# How much liquid to leave above an NMR detection zone

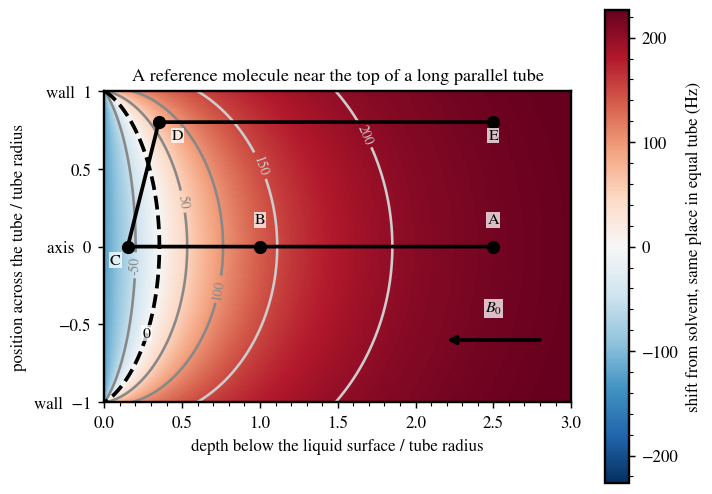

**Need.** A magnetic moment is to be found from the frequency shift of an inert reference molecule in a paramagnetic solution. The long-tube formula expects 244 Hz, and the moment varies as the square root of the shift. No detected molecule may make the moment more than 10% too low. How far below the liquid surface should detection begin?

**Setting.** The map is calculated for a 400 MHz spectrometer, a flat liquid surface and a distant tube bottom. Solution and solvent sit in separate, equal tubes in the same applied field, with susceptibilities differing by $1.83\times10^{-6}$.

**Follow the molecule.** The magnetized liquid ends at its surface, and this end creates an opposing field. Its strength depends on $f$, the fraction of all directions in which the molecule "sees" the surface disc:

$$\Delta\nu = 732\ \text{Hz}\left(\tfrac13-f\right)$$

From A through B to C, the disc fills more of the view and the shift falls. At the dashed line it fills exactly one third of all directions, and the shift vanishes. Beyond, at C, the paramagnetic solution shifts the line to lower frequency.

On the way to D the molecule recrosses the dashed line. D is about as deep as that line's deepest point, on the axis, yet its shift is clearly positive: near the wall, the disc is seen off-centre and fills less of the view. The axis therefore sets the design limit.

**Choose.** The smallest acceptable shift is $0.9^2\times244\approx198$ Hz, so the 200 Hz contour is a safe boundary. Find where it crosses the axis, then go deeper, to the level of A and E.

**Choice: start detection 2.5 tube radii below the surface.** For a 2 mm inner radius, that means 5 mm of liquid above the zone. The margin to the contour is about 0.65 radius, or 1.3 mm. At A the shift is 218 Hz, 20 Hz above the requirement, and the moment comes out about 5% low.